# Why only one vacancy excess survives

A silicon crystal pulled from its melt carries vacancies (concentration $C_V$) and self-interstitials ($C_I$), which annihilate in pairs as it cools. The curves solve a one-dimensional steady model with fast recombination and constant diffusivities. All start from the same interface concentrations, but each assumes a different final excess $\Delta_\infty$. Concentrations are in units of $C_I$ at melting.

Read where the three rising curves reach 0.6, to about 0.2 mm:

| Curve | Shortfall, $0.0423-\Delta_\infty$ | $z$ at 0.6 (mm) |
|---|---:|---:|
| 1 | 0.0423 | 7.7 |
| 4 | 0.0173 | 10.8 |
| 5 | 0.0048 | 15.4 |

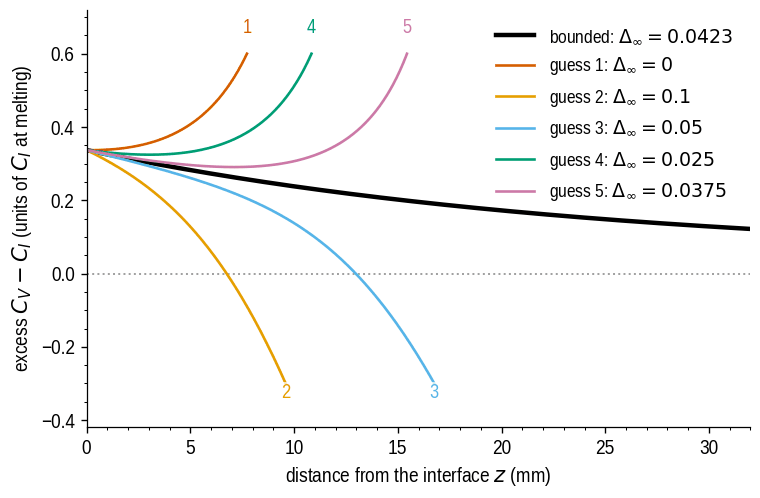

From 1 to 4 the shortfall shrinks 2.4-fold and the curve lasts 3.1 mm longer; from 4 to 5 it shrinks 3.6-fold and gains 4.6 mm. Dividing each gain by the logarithm of its factor gives about 3.5 mm both times. A wrong guess is therefore amplified roughly $e$-fold every 3.5 mm.

The falling curves test this. Their errors, 0.0577 and 0.0077, differ by a factor of 7.5, so their lower ends should lie $3.5\ln 7.5\approx7$ mm apart. Measure the gap between 2 and 3.

The length comes from convection competing with diffusion. Because recombination ties the two species together, a disturbance of the excess spreads with a weighted diffusivity. The common starting height gives $C_V/C_I\approx1.34$ there, a ratio chosen to reproduce the accepted critical growth condition, not a measured one. With $D_V=0.24$ and $D_I=3.00$ mm²/min,

$$D=\frac{1.34\,D_V+D_I}{2.34}\approx1.4\ \text{mm}^2/\text{min}.$$

At the pull speed $V=0.38$ mm/min, $D/V\approx3.7$ mm, close to the table's value.

In a steady state, this growing part must be absent, or the concentrations would increase without limit along the crystal. That requirement leaves only the black curve. Its final excess is positive, so vacancies survive.